# Edge lift of a long warped panel resting under gravity

A panel with built-in upward curvature lies on a flat table. Its weight presses the middle flat, and its two ends rise. The derivation below gives the length $l$ of each raised end and the height $H$ of its edge:

$$l=\sqrt{\frac{2D\kappa_0}{q}},\qquad H=\frac{D\kappa_0^2}{2q}\qquad\text{for total length } L>2l .$$

Here $D$ is the bending stiffness per unit width, $\kappa_0$ the natural curvature, and $q$ the weight per unit area.

## Premises and conventions

1. The panel is a uniform strip of length $L$. Its upward deflection $w$ depends on the lengthwise coordinate alone, so all forces and moments are taken per unit width.
2. Slopes are small, so the curvature is $w''$. It is positive when the strip is concave upward.
3. The strip is linearly elastic, with bending moment
$$M=D\,(w''-\kappa_0),\qquad \kappa_0>0 .$$
A positive moment increases the upward curvature. The natural curvature $\kappa_0$ is the value of $w''$ at zero moment, with the crosswise direction kept straight as premise 1 demands.
4. The table is rigid, flat and frictionless. It can push upward but cannot pull, and it exerts no couple. Hence $w\ge 0$ everywhere.
5. The weight $q$ is uniform, and both ends of the strip are free of force and moment.

The plan is to build a state with a flat middle and two raised ends, and then to prove that it has the lowest energy of all permitted shapes.

## Step 1: Moment in the flat middle

Where the strip lies flat, $w=0$ and therefore $w''=0$. Premise 3 gives

$$M_{\text{flat}}=-D\kappa_0 .$$

This is the moment needed to hold the naturally curved strip straight. It is constant along the flat part, so the shear force there is zero. With no change of shear to carry load, the table pressure on each area element equals its weight, $p=q$.

## Step 2: Moment in a raised end

Consider the right end. Let $x$ run from the last contact point, $x=0$, to the free edge, $x=l$. The length $l$ is still unknown.

Cut the strip at $x$. The portion beyond the cut carries its own weight and nothing else. An element $dt$ at position $t$ has weight $q\,dt$ and lever arm $t-x$ about the cut. The weight bends the end downward, so the moment is negative:

$$M(x)=-\int_x^l q\,(t-x)\,dt=-\frac{q\,(l-x)^2}{2}.$$

At $x=l$ both $M$ and $M'$ vanish, as a free edge requires. Inserting $M=D(w''-\kappa_0)$ gives the curvature

$$w''(x)=\kappa_0-\frac{q\,(l-x)^2}{2D}.$$

## Step 3: The contact point fixes the raised length

Take a short slice of strip around $x=0$. The table may exert a concentrated upward force there, but this force is finite and acts within the slice. Its lever arm shrinks to zero with the slice length, and so does the moment of the slice's weight. The table supplies no couple. The bending moment is therefore the same on both sides of the contact point:

$$-\frac{q\,l^2}{2}=-D\kappa_0
\quad\Longrightarrow\quad
l=\sqrt{\frac{2D\kappa_0}{q}} .$$

In words, the raised end has the length at which its own weight supplies the moment that flattens the strip.

The shear force does jump. Just to the right of the contact point it carries the weight $ql$ of the raised end, and just to the left it is zero. The table therefore pushes up at the contact point with a line force $ql$ per unit width.

The vertical balance of the whole strip confirms this. The two line forces and the pressure under the flat part add up to

$$2ql+q(L-2l)=qL ,$$

which is the total weight.

## Step 4: Shape and edge lift

From Step 3, $q/(2D)=\kappa_0/l^2$. The curvature becomes

$$w''=\kappa_0\left[1-\left(1-\frac{x}{l}\right)^2\right]
=\kappa_0\left(\frac{2x}{l}-\frac{x^2}{l^2}\right).$$

The strip has no kink, because a kink would require infinite curvature and infinite bending energy. It therefore leaves the table with $w(0)=0$ and $w'(0)=0$. Integrating once gives

$$w'=\kappa_0\left(\frac{x^2}{l}-\frac{x^3}{3l^2}\right),$$

and integrating again gives

$$w=\kappa_0\left(\frac{x^3}{3l}-\frac{x^4}{12l^2}\right)
=\frac{\kappa_0x^3}{3l}\left(1-\frac{x}{4l}\right).$$

The last form is positive for $0<x\le l$, so the raised end does not touch the table again. At the free edge,

$$H=w(l)=\kappa_0l^2\left(\frac13-\frac1{12}\right)=\frac{\kappa_0l^2}{4}.$$

With $l^2=2D\kappa_0/q$ this becomes

$$\boxed{H=\frac{D\kappa_0^2}{2q}}$$

The slope at the edge is $w'(l)=\tfrac23\kappa_0l$. It is the largest slope in the raised end, because $w''\ge0$ there.

## Step 5: Proof that this is the resting state

The construction assumed a flat middle. An energy comparison removes that assumption.

Let $X$ run along the whole strip from $-L/2$ to $L/2$, and let $b=L/2-l$, which is positive for $L>2l$. The flat part is $|X|\le b$. The energy per unit width is

$$U[w]=\int_{-L/2}^{L/2}\left[\frac D2(w''-\kappa_0)^2+qw\right]dX .$$

Compare the constructed shape $w$ with any other permitted shape $w+v$. Expanding the square gives

$$U[w+v]-U[w]=\int_{-L/2}^{L/2}\frac D2 (v'')^2\,dX+\int_{-L/2}^{L/2}\left(Mv''+qv\right)dX .$$

The second integral is evaluated part by part.

**Right raised end.** Integrate by parts twice. Here $M''=-q$, so the integral of $M''v$ cancels that of $qv$. The boundary terms at the free edge vanish. At the contact point $M=-D\kappa_0$ and $M'=ql$, which leaves

$$D\kappa_0\,v'(b)+ql\,v(b).$$

**Left raised end.** By mirror symmetry the contribution is

$$-D\kappa_0\,v'(-b)+ql\,v(-b).$$

**Flat part.** Here $M=-D\kappa_0$ is constant, so the contribution is

$$-D\kappa_0\left[v'(b)-v'(-b)\right]+\int_{-b}^{b}qv\,dX .$$

The slope terms cancel in the sum, and

$$U[w+v]-U[w]=\int_{-L/2}^{L/2}\frac D2 (v'')^2dX+ql\left[v(b)+v(-b)\right]+\int_{-b}^{b}qv\,dX .$$

On the flat part $w=0$, so the condition $w+v\ge0$ means $v\ge0$ there. Every term on the right is then non-negative, and no permitted shape has lower energy.

Equal energy would require $v''=0$ everywhere and $v(b)=v(-b)=0$. A straight line through two zeros is zero throughout. The constructed shape is thus the unique minimum.

## Step 6: What changes in a short strip

If $L<2l$, two raised ends of length $l$ do not fit. The strip then touches the table at its centre, and each half of length $a=L/2$ is an overhang. Step 2 applies with $a$ in place of $l$ and $x$ measured from the centre:

$$w''=\kappa_0-\frac{q(a-x)^2}{2D}\ \ge\ \kappa_0\left(1-\frac{a^2}{l^2}\right)>0 .$$

The curvature is positive throughout, so each half rises from the centre. By symmetry the slope at the centre is zero. An element of curvature $w''(x)\,dx$ raises the edge by $(a-x)\,w''(x)\,dx$, so the edge lift is

$$H_a=\int_0^a(a-x)\,w''\,dx=\frac{\kappa_0a^2}{2}\left(1-\frac{a^2}{2l^2}\right).$$

At $a=l$ this equals $\kappa_0l^2/4$, the long-strip value. The two results join continuously at $L=2l$. Beyond that length, extra material adds to the flat middle and leaves $H$ unchanged.

## Using the result on an inspection table

Three consequences follow for $L>2l$.

- **Lift and curvature are not proportional.** At fixed $D$ and $q$, doubling $\kappa_0$ multiplies $H$ by four and $l$ by $\sqrt2$.
- **Two length readings give the curvature.** Since $H=\kappa_0l^2/4$,
$$\kappa_0=\frac{4H}{l^2},$$
and neither the stiffness nor the weight is needed.
- **The same readings give the ratio of stiffness to weight.** Inserting this $\kappa_0$ in $D/q=l^2/(2\kappa_0)$ yields
$$\frac Dq=\frac{l^4}{8H}.$$

## Numerical illustration: a long FR-4 production panel

Model the panel as a homogeneous isotropic plate of length $L=$ 600 mm and thickness $h=$ 1.0 mm. The following parameters are assumed: Young's modulus $E=$ 22 GPa, Poisson's ratio $\nu=$ 0.15, density $\rho=$ 1900 kg/m³, and natural curvature $\kappa_0=$ 0.2 m⁻¹ along the length. The gravitational acceleration is $g=$ 9.81 m/s². The results belong to this model panel.

**Stiffness and weight.** For a plate bent in one direction with the other kept straight,

$$D=\frac{Eh^3}{12(1-\nu^2)},\qquad q=\rho gh .$$

These give $D=$ 1.88 N m and $q=$ 18.6 N/m².

**Raised length.** The formula of Step 3 gives $l=$ 201 mm. Two raised ends need 401 mm, which is less than the panel length, so the long-strip result applies. The flat middle is 199 mm long.

**Edge lift.**

$$H=\frac{D\kappa_0^2}{2q}$$

gives $H=$ 2.01 mm.

**Check of the small-slope premise.** The edge slope is $\tfrac23\kappa_0l=$ 0.0267. The full curvature expression is $w''/(1+w'^2)^{3/2}$, which differs from $w''$ by a fraction of at most $\tfrac32w'^2$. At the edge this bound is 0.0011, and it is smaller elsewhere in the raised end.

**Comparison with the weightless shape.** Without weight the panel would have $w''=\kappa_0$ throughout, and its edges would stand $\kappa_0L^2/8=$ 9 mm above its centre. On the table the edge lift is 2.01 mm. Reading the table value as if it were the weightless one would give a curvature of $8H/L^2=$ 0.0447 m⁻¹, whereas $4H/l^2$ returns the assumed 0.200 m⁻¹.

Step 6 is illustrated by the edge lift plotted against panel length $L$, with $\kappa_0=$ 0.2 m⁻¹, $h=$ 1.0 mm and the material parameters above held fixed. On the table the lift rises with length up to $L=2l=$ 401 mm and then stays at 2.01 mm, while the lift of the weightless shape keeps growing.

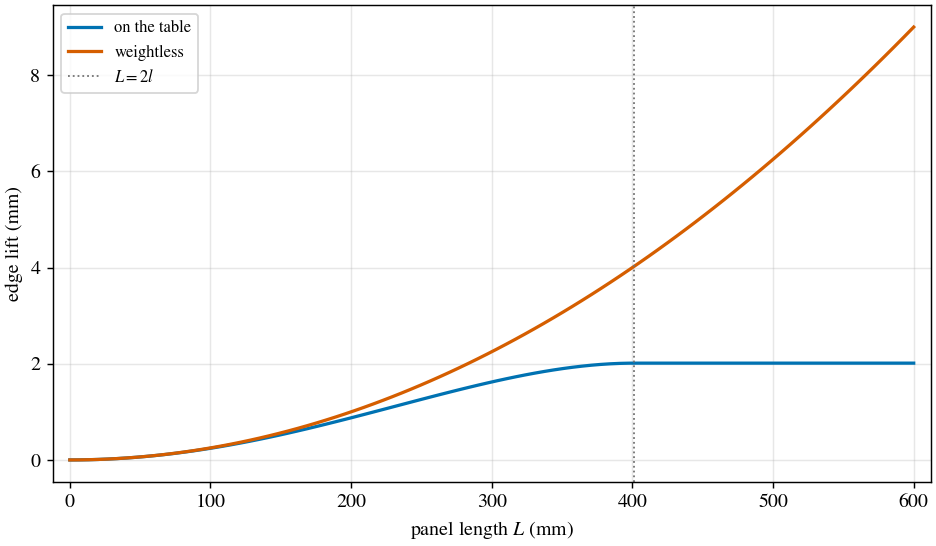

